# Gaussian reweighting from a learned potential to its reference functional: limits and scaling

## Premises and scaled variables

I treat the nuclei classically, in the canonical ensemble at temperature $T$, with $\beta=1/k_BT$. The learned potential $U_0$ and the energy $U_1$ of the reference functional share one configuration space, and $D=U_1-U_0$. Angle brackets denote averages in the learned ensemble. The ratio of the two partition functions is $\langle e^{-\beta D}\rangle$. The free-energy correction and its estimate from $N$ independent samples are therefore

$$\Delta F=F_1-F_0=-k_BT\ln\langle e^{-\beta D}\rangle,\qquad \hat F=-k_BT\ln\Big(\frac1N\sum_{i=1}^N e^{-\beta D_i}\Big).$$

I take $D$ to be Gaussian with mean $\mu=\langle D\rangle$ and variance $s^2$, and write $D=\mu+sz$ with $z$ a standard normal variable. The problem contains three energies, $\mu$, $s$ and $k_BT$. A constant added to $D$ shifts $\Delta F$ and $\hat F$ equally, so $\mu$ drops out of the error. Two dimensionless parameters remain, $N$ and

$$\sigma=\frac{s}{k_BT}.$$

Completing the square gives $\langle e^{tz}\rangle=e^{t^2/2}$, and hence

$$\Delta F=\mu-\frac{s^2}{2k_BT}.\tag{1}$$

I call the second term the variance correction. The normalised weight and its moments are

$$w=\frac{e^{-\beta D}}{\langle e^{-\beta D}\rangle}=e^{-\sigma z-\sigma^2/2},\qquad \langle w^p\rangle=e^{p(p-1)\sigma^2/2}.\tag{2}$$

The weight has mean 1 and variance $v=e^{\sigma^2}-1$. Variances of independent samples add, so the sample mean $\bar w$, which is the exponential average divided by its expectation, has

$$\operatorname{Var}\bar w=\frac{v}{N}=\frac{e^{\sigma^2}-1}{N}.\tag{3}$$

The free-energy error is $\hat F-\Delta F=-k_BT\ln\bar w$. I denote its mean in units of $k_BT$ by $b=-\langle\ln\bar w\rangle$, the bias.

## Small and large spread

A relative standard deviation $\delta$ of the exponential average requires $N=v/\delta^2$ samples. The two limits are

$$N\delta^2=\sigma^2\Big(1+\frac{\sigma^2}{2}+\dots\Big)\quad(\sigma\to0),\qquad \ln(N\delta^2)=\sigma^2-e^{-\sigma^2}+\dots\quad(\sigma\to\infty).$$

The cost is quadratic in $s$ at first and exponential in $s^2$ later. I place the crossover at $\sigma^2=2$, where the first correction equals the leading term. Read in the other direction, a budget of $N$ reference calculations admits

$$\sigma^2\le\ln(1+N\delta^2).\tag{4}$$

## Many samples

I hold $\sigma$ fixed, let $N\to\infty$ and expand in $\epsilon=\bar w-1$. By (2), $\langle w^3\rangle=(1+v)^3$, so the third central moment of the weight is $m_3=v^3+3v^2$. Independence gives

$$\langle\epsilon^2\rangle=\frac vN,\qquad\langle\epsilon^3\rangle=\frac{m_3}{N^2},\qquad\langle\epsilon^4\rangle=\frac{3v^2}{N^2}+O(N^{-3}),$$

and the higher moments are $O(N^{-3})$. I insert these in $-\ln(1+\epsilon)=-\epsilon+\epsilon^2/2-\epsilon^3/3+\epsilon^4/4-\dots$ and in its square, $\epsilon^2-\epsilon^3+\tfrac{11}{12}\epsilon^4-\dots$. The coefficient of $N^{-2}$ is $-m_3/3+3v^2/4$ in the bias and $-m_3+5v^2/2$ in the variance, so that

$$b=\frac{v}{2N}-\frac{1}{N^2}\Big(\frac{v^3}{3}+\frac{v^2}{4}\Big)+O(N^{-3}),\tag{5}$$

$$\frac{\operatorname{Var}\hat F}{(k_BT)^2}=\frac vN\Big[1-\frac{v^2+v/2}{N}+O(N^{-2})\Big].\tag{6}$$

At leading order the bias is positive and equals $\tfrac12\sqrt{v/N}$ times the standard deviation. If $\sigma$ is small as well, that standard deviation is $(s/\sqrt N)(1+\sigma^2/4+\dots)$, the standard error of the plain mean of $D$ with a first correction.

Equation (3) holds for every $N$, whereas its conversion into the error bar $k_BT\sqrt{v/N}$ needs the bracket in (6) to be close to 1. For large $\sigma$ this gives two separate scales. The relative variance (3) falls to 1 at $N\simeq e^{\sigma^2}$, and the correction in (6) falls to 1 at the larger value $N\simeq e^{2\sigma^2}$.

## Few samples

For $N=1$ the estimate is $D_1$ itself, so $b=\sigma^2/2$ and the whole variance correction is missed on average. For $N=2$,

$$\hat F=\frac{D_1+D_2}{2}-k_BT\ln\cosh\frac{\beta(D_1-D_2)}{2}.$$

The difference $D_1-D_2$ is Gaussian with variance $2s^2$, which gives $b=\sigma^2/2-\langle\ln\cosh y\rangle$ with $y=\sigma z/\sqrt2$. For small $\sigma$ I use $\ln\cosh y=y^2/2-y^4/12+\dots$ and find

$$b=\frac{\sigma^2}{4}+\frac{\sigma^4}{16}+O(\sigma^6).$$

For large $\sigma$ I write $\ln\cosh y=|y|-\ln2+\ln(1+e^{-2|y|})$. The last term is confined to $|z|\lesssim1/\sigma$, where I replace the normal density by its value at zero. With $\int_0^\infty\ln(1+e^{-u})\,du=\pi^2/12$,

$$b=\frac{\sigma^2}{2}-\frac{\sigma}{\sqrt\pi}+\ln2-\frac{\pi^{3/2}}{12\sigma}+O(\sigma^{-3}).$$

Two samples thus recover half of the variance correction at small $\sigma$ and a vanishing fraction at large $\sigma$.

## Large spread at any sample size

Multiplying the normal density by $w$ gives the density in the reference ensemble, a unit Gaussian centred at $z=-\sigma$. Half of the exponential average therefore comes from $z<-\sigma$. The learned ensemble visits this region with probability $Q=\tfrac12\operatorname{erfc}(\sigma/\sqrt2)$. Integrating the tail by parts, I find that one expected visit takes

$$N=\frac1Q=\sqrt{2\pi}\,\sigma\,e^{\sigma^2/2}\big[1+\sigma^{-2}+O(\sigma^{-4})\big]\tag{7}$$

samples. This is a third scale, below the other two at large $\sigma$.

To bound the bias beyond this scale I use $(\sum_i w_i)^\theta\le\sum_i w_i^\theta$ for $0<\theta\le1$. Jensen's inequality and (2) then give

$$\Big\langle\ln\sum_i w_i\Big\rangle\le\frac{\ln N}{\theta}+\frac{(\theta-1)\sigma^2}{2}.$$

For $N\ge2$ the right side is smallest at $\theta=\sqrt{2\ln N}/\sigma$, which is admissible when $\sigma^2\ge2\ln N$. Convexity of the exponential also makes $\hat F$ no larger than the sample mean $\bar D$. Together these give

$$\frac12\Big(\sigma-\sqrt{2\ln N}\Big)^2\le b\le\frac{\sigma^2}{2}\qquad(\sigma^2\ge2\ln N).\tag{8}$$

At fixed $N$ the ratio of the two bounds tends to 1 as $\sigma\to\infty$. The fraction of the variance correction that the exponential average recovers then tends to zero.

## Using the Gaussian premise in the estimator

Equation (1) suggests the two-cumulant estimator $\hat F_G=\bar D-\beta S^2/2$, where $S^2$ is the unbiased sample variance. Its expectation is the right side of (1). For Gaussian samples, Cochran's theorem makes $\bar D$ and $S^2$ independent, with $(N-1)S^2/s^2$ distributed as $\chi^2$ with $N-1$ degrees of freedom. Hence $\operatorname{Var}S^2=2s^4/(N-1)$ and

$$\frac{\operatorname{Var}\hat F_G}{(k_BT)^2}=\frac{\sigma^2}{N}+\frac{\sigma^4}{2(N-1)}.\tag{9}$$

At large $N$ these are the first two terms of $v/N$ in powers of $\sigma^2$. The two estimators have the same variance through order $\sigma^4/N$, but the cost of $\hat F_G$ grows as $\sigma^4$ at large spread.

## Size and temperature in a model thiol monolayer

I model a cell of $M$ thiol-derived adsorbates on a Cu slab by harmonic normal coordinates $q_j$, with $U_0=\sum_jK_jq_j^2/2$. The reference differs by a constant $D_0$ and by a static force of the same magnitude $f$ on each mode:

$$D=D_0-f\sum_jq_j.$$

Since $D$ is linear in Gaussian coordinates, it is Gaussian. Equipartition gives $s^2=k_BTf^2\sum_jK_j^{-1}$.

To each adsorbate I assign $n_t$ modes of stiffness $K_t$ and $n_{\rm Cu}$ copper atoms of mass $m$. For the $3n_{\rm Cu}$ copper modes I assume, at every $M$, the Debye density $3\omega^2/\omega_D^3$ with $\omega_D=k_B\Theta_D/\hbar$. It gives $\overline{\omega^{-2}}=3/\omega_D^2$, so the effective stiffness is $K_{\rm Cu}=m\omega_D^2/3$. The relaxation energy per adsorbate is

$$\lambda=\frac{f^2}{2}\Big(\frac{3n_{\rm Cu}}{K_{\rm Cu}}+\frac{n_t}{K_t}\Big),$$

and in terms of it

$$\sigma^2=\frac{2M\lambda}{k_BT},\qquad\Delta F-\mu=-M\lambda.\tag{10}$$

Size, force error and temperature enter the sampling problem through the single combination $Mf^2/T$. The variance correction is extensive and independent of temperature. At high temperature the cost is $N\delta^2=(2M\lambda/k_BT)(1+M\lambda/k_BT+\dots)$. At low temperature it takes the Arrhenius form $e^{2M\lambda/k_BT}$.

Per adsorbate, (9) becomes

$$\operatorname{Var}\frac{\hat F_G}{M}=\frac{2\lambda k_BT}{MN}+\frac{2\lambda^2}{N-1}.\tag{11}$$

This decreases with cell size towards a floor, while (3) grows exponentially with $M$.

## Numbers at 300 K

I use $\Theta_D=$ 343 K for Cu (compiled value, Wikipedia) and $m=$ 63.546 amu. The assumed model parameters are $f=$ 20 meV/Å, $n_{\rm Cu}=$ 16, $n_t=$ 15 and $K_t=$ 2 eV/Å². All the results below belong to this model. The budget is $N=$ 1000 and the target is $\delta=$ 0.1.

The thermal energy is 25.9 meV and $K_{\rm Cu}=$ 4.43 eV/Å². The relaxation energy is $\lambda=$ 3.67 meV, of which copper supplies 2.17 meV. Each adsorbate adds 0.284 to $\sigma^2$.

| $M$ | $s$ (meV) | $\sigma^2$ | $\sqrt{v/N}$ | Samples needed, $v/\delta^2$ | Standard deviation of $\hat F_G/M$ (meV) |
|---|---|---|---|---|---|
| 4 | 27.5 | 1.14 | 0.0460 | 211 | 0.273 |
| 16 | 55.1 | 4.54 | 0.305 | 9280 | 0.197 |
| 36 | 82.6 | 10.2 | 5.23 | 2.74 × 10⁶ | 0.179 |
| 64 | 110 | 18.2 | 278 | 7.73 × 10⁹ | 0.173 |
| 144 | 165 | 40.9 | 2.37 × 10⁷ | 5.61 × 10¹⁹ | 0.168 |

The last column tends to $\lambda\sqrt{2/(N-1)}=$ 0.164 meV. For the crossovers I solve each condition at the given budget and treat $M$ as continuous.

| Crossover | Condition | $\sigma^2$ at large $N$ | $\sigma^2$ here | $M$ |
|---|---|---|---|---|
| Cost leaves the quadratic regime | $\sigma^2=2$ | 2 | 2 | 7.05 |
| Correction in (6) equals the leading term | $v^2+v/2=N$ | $\tfrac12\ln N$ | 3.48 | 12.3 |
| Relative variance (3) reaches 1 | $v=N$ | $\ln N$ | 6.91 | 24.3 |
| One expected sample in the tail, (7) | $NQ=1$ | $2\ln N-\ln(4\pi\ln N)$ | 9.55 | 33.6 |
| Lower bound (8) sets in | $\sigma^2=2\ln N$ | $2\ln N$ | 13.8 | 48.7 |

At $M=$ 4 the correction in the bracket of (6) is 0.00552, below one percent. The leading terms give a standard deviation of 1.19 meV and a bias of 0.0273 meV, on a variance correction of magnitude 14.7 meV.

At $M=$ 16 the relative variance (3) is still below 1, but the correction in (6) is 8.65. The truncated series is negative there and supplies no error bar.

At $M=$ 144, (8) puts the bias at no less than 92.6 meV, on a variance correction of magnitude 528 meV.

By (4), the target $\delta$ is met up to $M=$ 8.45. Doubling the budget raises this limit by less than $k_BT\ln2/(2\lambda)=$ 2.44 adsorbates, whereas halving $f$ multiplies it by four. A cell of 64 adsorbates meets the target if $f$ is at most 7.27 meV/Å. For $M=$ 16, cooling brings the relative variance (3) to 1 at $T=2M\lambda/[k_B\ln(N+1)]=$ 197 K.

The sample sizes that separate the regimes fan out as the cell grows, since at large spread the logarithms of $v^2+v/2$, $v$ and $1/Q$ rise as $2\sigma^2$, $\sigma^2$ and $\sigma^2/2$. I plot them against $M$ at $T=$ 300 K and $f=$ 20 meV/Å, together with the onset of the lower bound (8) and the cost $v/\delta^2$ for $\delta=$ 0.1. The budget $N=$ 1000 meets the cost curve at $M=$ 8.45 and the other four curves at the tabulated crossovers, from $M=$ 12.3 to 48.7.

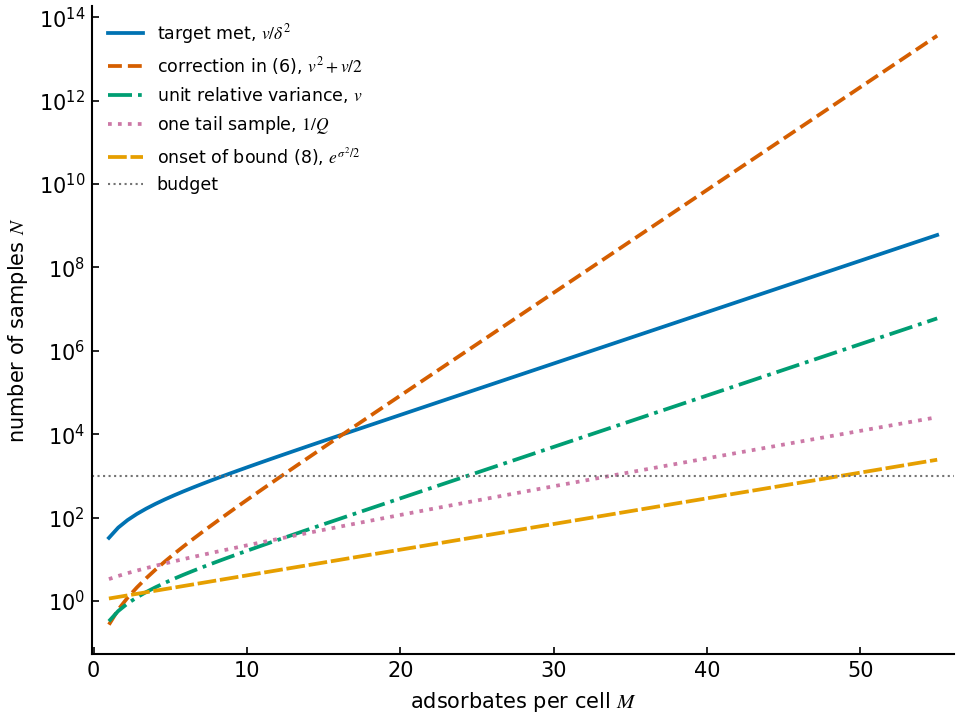

## A stiffness error and the Gaussian premise

Finally I let every reference stiffness be $(1+\eta)K_j$, with $\eta>-1$. This adds $\eta\sum_jK_jq_j^2/2$ to $D$, which is then no longer Gaussian. With $n=3n_{\rm Cu}+n_t$ modes per adsorbate, and with $q_j$ and $q_j^2$ uncorrelated,

$$\mu=D_0+\frac{Mn\eta\,k_BT}{2},\qquad\sigma^2=M\Big(\frac{2\lambda}{k_BT}+\frac{n\eta^2}{2}\Big).$$

The stiffness contribution to $\sigma^2$ is independent of temperature and overtakes the force contribution above $T_\times=4\lambda/(k_Bn\eta^2)$. The Gaussian integral for each mode gives

$$\Delta F=D_0+M\Big[\frac{nk_BT}{2}\ln(1+\eta)-\frac{\lambda}{1+\eta}\Big].$$

Subtracting the right side of (1) leaves a residual per adsorbate of

$$r=\frac{\lambda\eta}{1+\eta}+\frac{nk_BT}{2}\Big[\ln(1+\eta)-\eta+\frac{\eta^2}{2}\Big].$$

For small $\eta$ the two parts begin as $\lambda\eta$ and $nk_BT\eta^3/6$. Every cumulant of $D-D_0$ is proportional to $M$, so the skewness falls as $M^{-1/2}$, yet $r$ is independent of $M$. Enlarging the cell makes the standardised distribution of $D$ approach a Gaussian and leaves the error of (1) per adsorbate unchanged.

The second moment of the weight contains the factor $\exp[-\beta(1+2\eta)K_jq_j^2/2]$ in the integrand of each mode. For $-1<\eta\le-\tfrac12$ the exponential average therefore has infinite variance, although $s$ and $\Delta F$ are finite.

For an assumed $\eta=$ 0.05, I obtain $T_\times=$ 1080 K, so the force error supplies the larger part of $\sigma^2$ at 300 K. The residual is $r=$ 0.207 meV per adsorbate. It exceeds the sampling floor of 0.164 meV found from (11) at $\eta=0$, and since the expectation of $\hat F_G$ is independent of $N$, more samples do not reduce it.